# Self-screening in GW: one electron on two sites

## 1. The model and its exact solution

Describe H₂⁺ with fixed nuclei by one orthonormal orbital on each proton, $i=1,2$. Keep the hopping $t>0$ and the on-site repulsion $U>0$, drop the other two-electron integrals, and set the site energy to zero. Work at zero temperature with $\hbar=1$. The result is the Hubbard dimer,

$$H=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+\frac U2\sum_{i\sigma\sigma'}c^\dagger_{i\sigma}c^\dagger_{i\sigma'}c_{i\sigma'}c_{i\sigma}.$$

The terms with $\sigma=\sigma'$ vanish as operators. We keep them so that the interaction $v_{ij}=U\delta_{ij}$, from which GW is built, is independent of spin.

The bonding orbital $\phi_b=(1,1)/\sqrt2$ has energy $\varepsilon_b=-t$, and the antibonding orbital $\phi_a=(1,-1)/\sqrt2$ has $\varepsilon_a=t$. The electron occupies $\phi_b$ with spin up, and all self-energies below refer to that spin. The removal energy is $E(1)-E(0)$, where $E(N)$ is the ground-state energy of $N$ electrons.

> **Predict.** How do the removal energy and the neutral excitation energy depend on $U$?

They do not, because the interaction needs two electrons: they are $-t$ and $2t$. Adding a second spin-up electron puts one electron on each site, so the addition energy $t$ is also free of $U$. The exact time-ordered spin-up Green's function is therefore the noninteracting one,

$$G_{0,ij}(\omega)=\frac{\phi_b(i)\phi_b(j)}{\omega+t-i\eta}+\frac{\phi_a(i)\phi_a(j)}{\omega-t+i\eta},\qquad\eta\to0^+.$$

We use it as the input of $G_0W_0$ and write $G^{-1}=G_0^{-1}-v_H-\Sigma^x-\Sigma^c$. The Hartree potential is $v_H=U/2$ on each site, and the exchange term is $\Sigma^x_{ij}=-v_{ij}\phi_b(i)\phi_b(j)=-(U/2)\delta_{ij}$. They cancel, so any nonzero correlation part $\Sigma^c$ is an error.

## 2. The electron screens itself

The independent-particle response contains one transition, $b\to a$, with transition density $\phi_b(i)\phi_a(i)=\phi_a(i)/\sqrt2$. With the projector $Q=\phi_a\phi_a^{\mathsf T}$, and with infinitesimals suppressed,

$$\chi_0(\omega)=\frac Q2\left[\frac1{\omega-2t}-\frac1{\omega+2t}\right]=\frac{2t}{\omega^2-4t^2}\,Q.$$

> **Predict.** The random-phase approximation (RPA), $\chi=\chi_0+\chi_0v\chi$, lets the induced Hartree potential act on the electron that produced it. Does the pole move up or down?

It moves up, since the repulsion opposes a transfer of charge between the sites. Using $Q^2=Q$,

$$\chi=\frac{2t}{\omega^2-\Omega^2}\,Q,\qquad \boxed{\Omega^2=4t^2+2tU}.$$

The screened interaction $W=v+v\chi v$ then has the dynamical part

$$W-v=\frac{tU^2}{\Omega}\,Q\left[\frac1{\omega-\Omega+i\eta}-\frac1{\omega+\Omega-i\eta}\right].$$

## 3. The spurious shift

The correlation self-energy is

$$\Sigma^c_{ij}(\omega)=i\int\frac{d\omega'}{2\pi}\,G_{0,ij}(\omega+\omega')\,(W-v)_{ij}(\omega').$$

Closing the contour moves the pole of an empty level up by $\Omega$ and that of an occupied level down by $\Omega$. Each residue is multiplied by $tU^2Q_{ij}/\Omega$.

> **Predict.** The screening mode is odd under exchange of the sites. Which orbital is the intermediate state in $\Sigma^c_{bb}$, and what sign has $\Sigma^c_{bb}(-t)$?

An odd mode couples $b$ to $a$. Indeed $Q_{ij}\phi_a(i)\phi_a(j)=\tfrac12\phi_b(i)\phi_b(j)$, and likewise with $a$ and $b$ interchanged. Hence $\Sigma^c$ is diagonal in the orbitals, with

$$\Sigma^c_{bb}=\frac{g^2}{\omega-t-\Omega},\qquad\Sigma^c_{aa}=\frac{g^2}{\omega+t+\Omega},\qquad g^2=\frac{tU^2}{2\Omega}.$$

The pole of $\Sigma^c_{bb}$ lies above $-t$, so $\Sigma^c_{bb}(-t)$ is negative.

Put $\omega=-t+\delta$ and $D=2t+\Omega$. The Dyson equation $\omega+t=\Sigma^c_{bb}(\omega)$ becomes $\delta(\delta-D)=g^2$. The root that vanishes with $U$, and its weight $Z=(1-\partial_\omega\Sigma^c_{bb})^{-1}$, are

$$\delta=\frac{D-\sqrt{D^2+4g^2}}2,\qquad Z=\frac12\left(1+\frac D{\sqrt{D^2+4g^2}}\right).$$

The exact values are $\delta=0$ and $Z=1$. For $U\ll t$ we have $D\to4t$ and $g^2\to U^2/4$, so

$$\boxed{\delta=-\frac{U^2}{16t}+O(U^3/t^2)}.$$

This is the self-screening error: the removal energy is too low, and the electron is too strongly bound. As $U\to0$, the pole responsible tends to $3t=2\varepsilon_a-\varepsilon_b$. That is the addition energy of a state with two spin-up electrons in $\phi_a$, which the Pauli principle forbids.

## 4. The vertex

Build a vertex from the kernel $f_{xc}=\delta v_{xc}/\delta n$, where $v_{xc}$ and $n$ are the spin-up exchange-correlation potential and density. The empty spin-down channel does not respond. A change $\delta V$ of the external plus Hartree potential changes the Kohn–Sham potential by $\delta V_s=\delta V+f_{xc}\chi_0\,\delta V_s$. The vertex $\Gamma=\delta V_s/\delta V$ and the screened interaction are thus

$$\Gamma=(1-f_{xc}\chi_0)^{-1},\qquad W=(1-v\chi_0\Gamma)^{-1}v.$$

In the $GW\Gamma$ self-energy, $W$ is replaced by

$$\widetilde W=\Gamma W=v+(v+f_{xc})\chi v,\qquad\chi=\chi_0\left[1-(v+f_{xc})\chi_0\right]^{-1}.$$

For one electron, the Kohn–Sham orbital obeys the true Schrödinger equation in any time-dependent external potential. Therefore $v_{xc}=-v_H$, with the arbitrary uniform part set to zero. Since $\delta v_H=v\,\delta n$, the exact kernel is $f_{xc}=-v$, and $\chi=\chi_0$ has its pole at the correct energy $2t$.

> **Predict.** Suppose we use this correct $\chi$ in $W$ but omit the factor $\Gamma$ in the self-energy. Is the error gone?

It is not, because $W-v=v\chi_0v$ is nonzero. Section 3 applies with $\Omega$ replaced by $2t$ and gives the shift

$$\delta'=2t-\sqrt{4t^2+U^2/4},$$

whose leading term is again $-U^2/(16t)$.

> **Predict.** Now use $\widetilde W$, and switch the kernel on as $f_{xc}=-\lambda v$ with $0\le\lambda\le1$. Which factor removes the error?

The factor $v+f_{xc}=(1-\lambda)v$ does. Repeating Sections 2 and 3 gives

$$\Omega_\lambda^2=4t^2+2t(1-\lambda)U,\qquad\Sigma^c_{bb}=\frac{(1-\lambda)\,tU^2}{2\Omega_\lambda\,(\omega-t-\Omega_\lambda)}.$$

At order $U^2$, the term $f_{xc}\chi v$ adds $+\lambda U^2/(16t)$ to the shift. At $\lambda=1$ the cancellation holds for every $U$:

$$\boxed{\widetilde W=v,\qquad\Sigma^c=0,\qquad G=G_0}.$$

## 5. Numbers

Take an assumed hopping $t=4$ eV and three assumed values of $U$. The model's exact excitation energy is $8$ eV, and its exact removal energy is $-4$ eV.

| Quantity | $U=1$ eV | $U=4$ eV | $U=10$ eV |
|---|---|---|---|
| RPA pole $\Omega$ (eV) | 8.49 | 9.80 | 12 |
| Leading term $-U^2/(16t)$ (eV) | −0.0156 | −0.250 | −1.56 |
| $G_0W_0$ shift $\delta$ (eV) | −0.0143 | −0.182 | −0.801 |
| $G_0W_0$ weight $Z$ | 0.9991 | 0.9900 | 0.9629 |
| Shift $\delta'$, vertex in $W$ alone (eV) | −0.0156 | −0.246 | −1.43 |
| Shift with $\widetilde W$ (eV) | 0 | 0 | 0 |

In each column $|\delta'|>|\delta|$, so correcting the response alone enlarges the error.

How does the error of the removal energy grow with the repulsion? The plot shows the shifts against $U$ at fixed $t=4$ eV: $\delta$ and $\delta'$ both start along the leading term $-U^2/(16t)$ and then fall more slowly, with $\delta'$ below $\delta$ throughout. Only the self-energy built from $\widetilde W$ keeps the shift at its exact value of zero for every $U$.

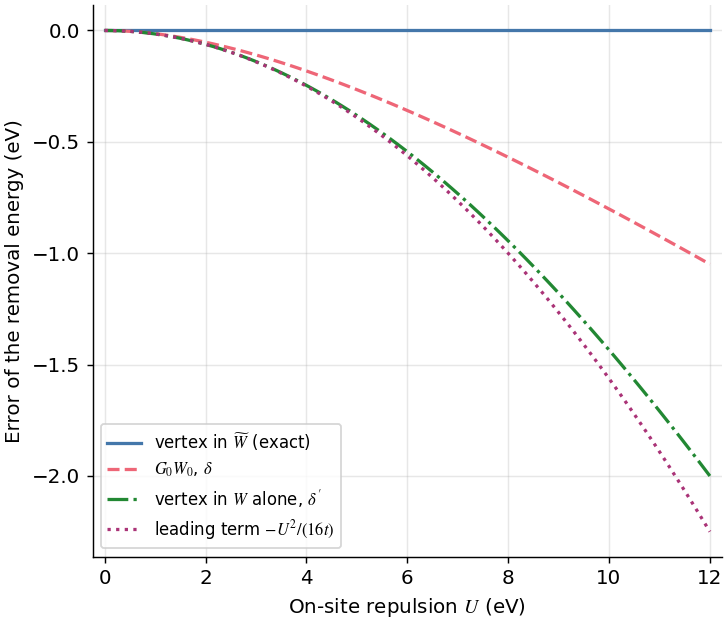

## 6. Comparison with the general statement

Take one electron on any number of sites, with a symmetric, positive-definite, spin-independent $v_{ij}$. Build $G_0$ from the real eigenvectors of the one-electron Hamiltonian, with a nondegenerate lowest orbital $\phi_b$ and empty orbitals $\phi_a$. Acting on $\phi_b$, the Hartree and exchange terms give $\pm\phi_b(i)\sum_jv_{ij}\phi_b(j)^2$ and cancel.

Let the RPA $W-v$ have poles $\Omega_n>0$ with residues $w_n(i)w_n(j)$, and define $w_n^{pq}=\sum_i\phi_p(i)w_n(i)\phi_q(i)$. The contour integral of Section 3 gives

$$\Sigma^c_{bb}(\varepsilon_b)=\sum_n\left[\frac{(w_n^{bb})^2}{\Omega_n}-\sum_a\frac{(w_n^{ba})^2}{\varepsilon_a-\varepsilon_b+\Omega_n}\right].$$

> **Predict.** Which carries over from the dimer: the negative sign of the error, or its removal by the vertex?

The sign does not. In the symmetric dimer, parity makes $w^{bb}=0$, while $(w^{ba})^2=g^2$. With unequal site energies, $\phi_b=(\cos\theta,\sin\theta)$ and the single mode is still proportional to $(1,-1)$. The bracket is then a positive multiple of

$$\frac{\cos^22\theta}{\Omega_1}-\frac{\sin^22\theta}{\varepsilon_a-\varepsilon_b+\Omega_1},$$

which is positive for $0<\theta\le\pi/8$.

The removal does carry over, since the derivation of $f_{xc}=-v$ used the electron number and not the number of sites. Thus $\widetilde W=v$ and $\Sigma^c=0$, and the removal pole lies at $\varepsilon_b$ with unit weight.

> **Predict.** Does correlation also vanish for a spin-down electron added to the symmetric dimer?

It does not. The singlets with both electrons in $\phi_b$ or both in $\phi_a$ have diagonal energies $\mp2t+U/2$ and are coupled by $U/2$. Therefore $E(2)=U/2-\sqrt{4t^2+U^2/4}$, and

$$E(2)-E(1)=-t+\frac U2+\delta'.$$

Beyond the Hartree term $U/2$, the addition energy contains the true correlation shift $\delta'$, because two electrons of opposite spin may share $\phi_a$. At order $U^2$, GW assigns this same shift, $-U^2/(16t)$, to the removal of the lone electron, and the vertex cancels it there.